\section*{Critical oxygen separation for an empty peroxide level}

\subsection*{Premises and conventions}

I consider two oxygen atoms a distance $d$ apart in an amorphous oxide semiconductor, and I look for the separation at which the highest antibonding level of the pair meets the conduction edge. The atoms sit on the $z$ axis at $z_1=-d/2$ and $z_2=+d/2$. All levels are one-electron energies on a common scale, and $m$ is the free-electron mass. I start from four premises.

\begin{enumerate}
\item[P1.] The host has a sharp valence edge $E_v$ and a sharp conduction edge $E_c$, with a gap $E_g=E_c-E_v>0$. Energies above $E_c$ belong to the conduction band and energies below $E_v$ to the valence band. The edges do not depend on $d$, and the matrix elements between pair and host states are set to zero.
\item[P2.] Each atom $j$ carries three real $2p$ orbitals, $x\,g(r_j)$, $y\,g(r_j)$ and $(z-z_j)\,g(r_j)$, where $r_j$ is the distance from that atom and $g$ is a positive radial function. Both $p_z$ orbitals thus point their positive lobes along $+z$. Overlap between the atoms is set to zero, so that the six orbitals count as orthonormal. The $2s$ shells belong to the cores.
\item[P3.] All six orbitals have the same diagonal energy $E_p$, independent of $d$ and of their occupation. It lies below the conduction edge:
\begin{equation}
\Delta \equiv E_c-E_p>0 .
\label{eq:delta}
\end{equation}
\item[P4.] The Hamiltonian of the pair is real and is unchanged by reflection in any plane containing the axis. Each coupling between the atoms is a pure number times a product of powers of $\hbar$, $m$ and $d$. With the phases of P2, the $\sigma$ coupling is positive, and the $\pi$ coupling is negative and smaller in magnitude.
\end{enumerate}

\subsection*{The couplings}

The reflection $x\to-x$ reverses the two $p_x$ orbitals and leaves the other four unchanged. A matrix element between a $p_x$ orbital and one of those four therefore equals its own negative and vanishes. The reflection $y\to-y$ separates the $p_y$ orbitals in the same way, and the reflection that exchanges $x$ and $y$ makes the $p_x$ and $p_y$ couplings equal. I am left with one $\sigma$ block, built from the $p_z$ orbitals, and two identical $\pi$ blocks.

For the distance law I require $\hbar^a m^b d^c$ to be an energy. Matching the powers of time, mass and length gives
\begin{equation}
a=2,\qquad a+b=1,\qquad 2a+c=2 ,
\end{equation}
so $b=-1$ and $c=-2$. With dimensionless coefficients $\eta>\eta_\pi>0$, as P4 demands, the couplings are
\begin{equation}
V_{pp\sigma}\equiv V(d)=\eta\,\frac{\hbar^2}{m d^2},\qquad
V_{pp\pi}\equiv -W(d)=-\eta_\pi\,\frac{\hbar^2}{m d^2}.
\label{eq:V}
\end{equation}

\subsection*{The levels of the pair}

Because the basis is orthonormal, the levels are the ordinary eigenvalues of each block. In the basis $|z,1\rangle$, $|z,2\rangle$ of the two $p_z$ orbitals,
\begin{equation}
H_\sigma=\begin{pmatrix}E_p & V\\ V & E_p\end{pmatrix},\qquad
\det(H_\sigma-E)=(E_p-E)^2-V^2 .
\end{equation}
The determinant vanishes at $E=E_p\pm V$. Applying $H_\sigma$ to the sum and the difference of the basis states assigns the eigenvectors:
\begin{align}
E_{\sigma^*}&=E_p+V, & |\sigma^*\rangle&=\frac{|z,1\rangle+|z,2\rangle}{\sqrt2},
\label{eq:anti}\\
E_{\sigma}&=E_p-V, & |\sigma\rangle&=\frac{|z,1\rangle-|z,2\rangle}{\sqrt2}.
\end{align}
To see which state is antibonding I evaluate them on the midplane $z=0$. There $r_1=r_2$, and the two orbitals take the values $+(d/2)\,g$ and $-(d/2)\,g$. Their sum vanishes on the whole plane, so the upper state has a node between the atoms and is the antibonding one.

Each $\pi$ block has the same form with $-W$ in place of $V$. Its levels are $E_\pi=E_p-W$ for the sum of the two orbitals and $E_{\pi^*}=E_p+W$ for their difference, which has the midplane node. Since $V>W>0$, the order at every finite separation is
\begin{equation}
E_\sigma<E_\pi<E_p<E_{\pi^*}<E_{\sigma^*},
\label{eq:order}
\end{equation}
with $\pi$ and $\pi^*$ each twofold degenerate apart from spin. The highest level of the pair is $\sigma^*$.

\subsection*{Crossing of the conduction edge}

Combining Eqs.~\eqref{eq:delta}, \eqref{eq:V} and \eqref{eq:anti}, I measure this level from the conduction edge:
\begin{equation}
\varepsilon(d)\equiv E_{\sigma^*}-E_c=\eta\,\frac{\hbar^2}{m d^2}-\Delta .
\label{eq:eps}
\end{equation}
This function is continuous for $d>0$, grows without bound as $d\to0$, and tends to $-\Delta<0$ as $d\to\infty$. By the intermediate value theorem it has a zero. Its derivative, $\varepsilon'(d)=-2V/d$, is negative, so the zero is unique. I call it $d_c$. The condition $\varepsilon(d_c)=0$ reads $V(d_c)=\Delta$, or $d_c^2=\eta\hbar^2/(m\Delta)$, and the positive root is
\begin{equation}
\boxed{\;d_c=\hbar\,\sqrt{\frac{\eta}{m\,(E_c-E_p)}}\;}
\label{eq:dc}
\end{equation}
Substituting $\eta\hbar^2/m=\Delta\,d_c^2$ into Eq.~\eqref{eq:eps} gives
\begin{equation}
\varepsilon(d)=\Delta\left[\left(\frac{d_c}{d}\right)^2-1\right],\qquad
\varepsilon'(d_c)=-\frac{2\Delta}{d_c}.
\label{eq:scaled}
\end{equation}
A pair shorter than $d_c$ has $\varepsilon>0$, and its antibonding level lies in the conduction band. A longer pair has $\varepsilon<0$, and the level lies below the edge.

For the level to be in the gap it must also lie above $E_v$, which requires $V(d)>E_v-E_p=\Delta-E_g$. If $E_p\ge E_v$, the right side is not positive, and every pair longer than $d_c$ has its level in the gap. If $E_p<E_v$, the same monotonicity argument gives a second crossing, at
\begin{equation}
d_v=\hbar\,\sqrt{\frac{\eta}{m\,(E_v-E_p)}}
=d_c\,\sqrt{\frac{\Delta}{\Delta-E_g}}>d_c .
\label{eq:dv}
\end{equation}
The level is then in the gap for $d_c<d<d_v$ and in the valence band for $d>d_v$.

\subsection*{When the level is empty}

To fill the levels I add a fifth premise.

\begin{enumerate}
\item[P5.] The pair exchanges electrons with a reservoir at zero temperature and chemical potential $\mu>E_p$. Each orbital state below $\mu$ holds two electrons, and each state above $\mu$ is empty.
\end{enumerate}

By Eq.~\eqref{eq:order} the $\sigma$ and $\pi$ levels are full at every separation. Repeating the steps that led to Eq.~\eqref{eq:dc}, with $\mu$ in place of $E_c$, I find that $\sigma^*$ and $\pi^*$ cross the chemical potential at
\begin{equation}
d_\mu=d_c\,\sqrt{\frac{\Delta}{\mu-E_p}},\qquad
d_\pi=d_\mu\,\sqrt{\frac{\eta_\pi}{\eta}}<d_\mu ,
\label{eq:dmu}
\end{equation}
respectively. For $d_\pi<d<d_\mu$ five orbital states are full and $\sigma^*$ is empty. The pair then holds ten $2p$ electrons, against eight for two neutral atoms. Six are bonding and four antibonding, so this is the singly bonded peroxide ion $\mathrm{O}_2^{2-}$. For $d>d_\mu$ the pair holds twelve, and it consists of two closed-shell $\mathrm{O}^{2-}$ ions with bond order zero.

If $\mu\le E_c$, Eq.~\eqref{eq:dmu} gives $d_\mu\ge d_c$. A pair shorter than $d_c$ therefore keeps its $\sigma^*$ level empty for every such $\mu$. From here on I set $\mu=E_c$, which represents an $n$-type host with electrons available at the conduction edge. Then $d_\mu=d_c$, and the level fills as it enters the gap.

\subsection*{Consequence for bond relaxation}

To let the separation move I add a last premise.

\begin{enumerate}
\item[P6.] The cores repel with an energy $U(d)=V_0\,(d_0/d)^4=V(d)^2/V_0$, where $V_0\equiv V(d_0)$ and the length $d_0$ satisfies $d_\pi<d_0<d_c$. The host exerts no further force. The separation moves in the direction of the force, without inertia, and the occupations follow P5 at each $d$.
\end{enumerate}

At fixed $\mu$ and zero temperature, the potential for this motion is the grand potential: the sum of $E-\mu$ over all electrons of the pair, plus $U$. I work at $d>d_\pi$. The eight electrons in $\pi$ and $\pi^*$ contribute $-8\Delta$, because the shifts $\pm W$ cancel. The two in $\sigma$ contribute $-2\Delta-2V$. The $\sigma^*$ level contributes nothing when empty and $2(V-\Delta)$ when full. Dropping the common constant $-10\Delta$, I obtain
\begin{equation}
\Omega(d)=
\begin{cases}
-2V+V^2/V_0, & d\le d_c,\\
-2\Delta+V^2/V_0, & d\ge d_c .
\end{cases}
\label{eq:omega}
\end{equation}
The branches join at $d_c$, where $V=\Delta$. I define the force as $F=-\Omega'(d)$, positive when it lengthens the pair. With $V'=-2V/d$,
\begin{equation}
F(d)=
\begin{cases}
-\dfrac{4V}{d}\left(1-\dfrac{V}{V_0}\right), & d<d_c,\\[2ex]
+\dfrac{4V^2}{V_0\,d}, & d>d_c .
\end{cases}
\label{eq:force}
\end{equation}
On the first branch the force is positive for $d<d_0$, where $V>V_0$, and negative for $d_0<d<d_c$. Hence $d_0$ is a local minimum, with $\Omega(d_0)=-V_0$. On the second branch the force is positive throughout. At $d_c$ it jumps upward by $4\Delta/d_c$ and changes sign, so $\Omega$ has a cusp-shaped maximum there. A pair released between $d_\pi$ and $d_c$ relaxes to $d_0$ with its level empty, whereas a pair released beyond $d_c$ has its level full and separates. The barrier from the peroxide side is
\begin{equation}
E_b=\Omega(d_c)-\Omega(d_0)=\frac{(V_0-\Delta)^2}{V_0}
=V_0\left(1-\frac{d_0^2}{d_c^2}\right)^2 .
\label{eq:barrier}
\end{equation}
Since $\Omega\to-2\Delta$ as $d\to\infty$, the peroxide lies $2\Delta-V_0$ above the separated ions, and it is metastable when this difference is positive.

Equations~\eqref{eq:dc}--\eqref{eq:dv} hold under P1--P4. The occupations require P5 as well, and Eqs.~\eqref{eq:omega}--\eqref{eq:barrier} require P6 and $\mu=E_c$ in addition.

\subsection*{Numerical illustration: a relaxing pair in a model zinc tin oxide}

I represent amorphous zinc tin oxide by a model host with an assumed gap $E_g=3$~eV and an oxygen level placed an assumed $1$~eV below the valence edge, so that $\Delta=4.0$~eV. For the pair I assume $\eta=2$, $\eta_\pi=0.5$ and a relaxed length $d_0=1.5$~\AA. The results below belong to this model and are not measured properties of the material.

With $\hbar^2/m=7.62$~eV\,\AA$^2$, Eq.~\eqref{eq:dc} gives
\begin{equation}
d_c=\sqrt{\frac{2\times 7.62}{4.0}}\;\text{\AA}
=1.95\;\text{\AA}.
\end{equation}
This is a stretch of 30\,\% from $d_0$. Equation~\eqref{eq:dmu} gives $d_\pi=0.976$~\AA, so the condition $d_\pi<d_0<d_c$ of P6 is met. The level passes the conduction edge with a slope of $-4.10$~eV/\AA\ and stays in the gap up to $d_v=3.90$~\AA. Equations~\eqref{eq:V}, \eqref{eq:scaled} and \eqref{eq:force} give the following values along the relaxation path.

\begin{center}
\begin{tabular}{cccccc}
\hline
$d$ (\AA) & $V$ (eV) & $\varepsilon$ (eV) & position of $\sigma^*$ & electrons in $\sigma^*$ & $F$ (eV/\AA)\\
\hline
1.5 & 6.77 & $2.77$ & conduction band & 0 & $0$\\
1.8 & 4.70 & $0.70$ & conduction band & 0 & $-3.19$\\
2.2 & 3.15 & $-0.85$ & gap & 2 & $2.66$\\
2.8 & 1.94 & $-2.06$ & gap & 2 & $0.80$\\
\hline
\end{tabular}
\end{center}

The relaxed peroxide lies $1.23$~eV above the separated ions and is metastable behind a barrier $E_b=1.14$~eV. Released at $1.8$~\AA, short of $d_c$, the model pair contracts to $d_0$ with its antibonding level empty and in the conduction band. Released at $2.2$~\AA, beyond $d_c$, it holds two more electrons in a level $0.85$~eV below the conduction edge and separates into two $\mathrm{O}^{2-}$ ions.

A cusp in the grand potential divides these two outcomes, as the plot of Eq.~\eqref{eq:omega} shows for $\mu=E_c$, $\Delta=4.0$~eV, $\eta=2$ and $d_0=1.5$~\AA. To the left of $d_c=1.95$~\AA\ the $\sigma^*$ level is empty, and the peroxide sits in a well whose minimum at $d_0$ lies $1.14$~eV below the cusp. To the right the level is full, only the core repulsion varies with $d$, and $\Omega$ falls toward the value $-2\Delta$ of the separated ions, $1.23$~eV below the bottom of the well.

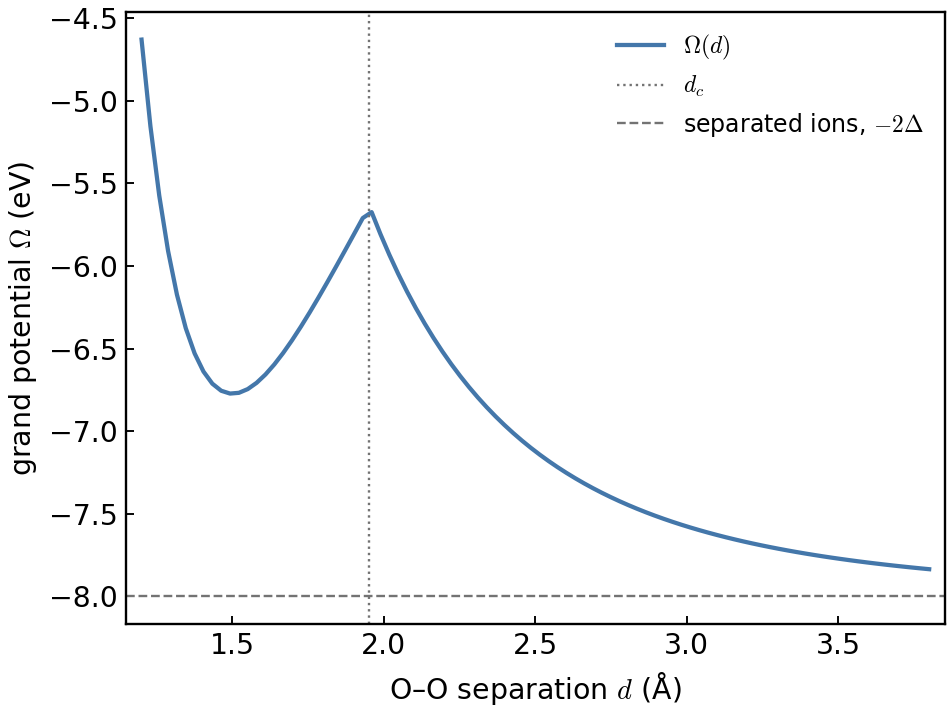

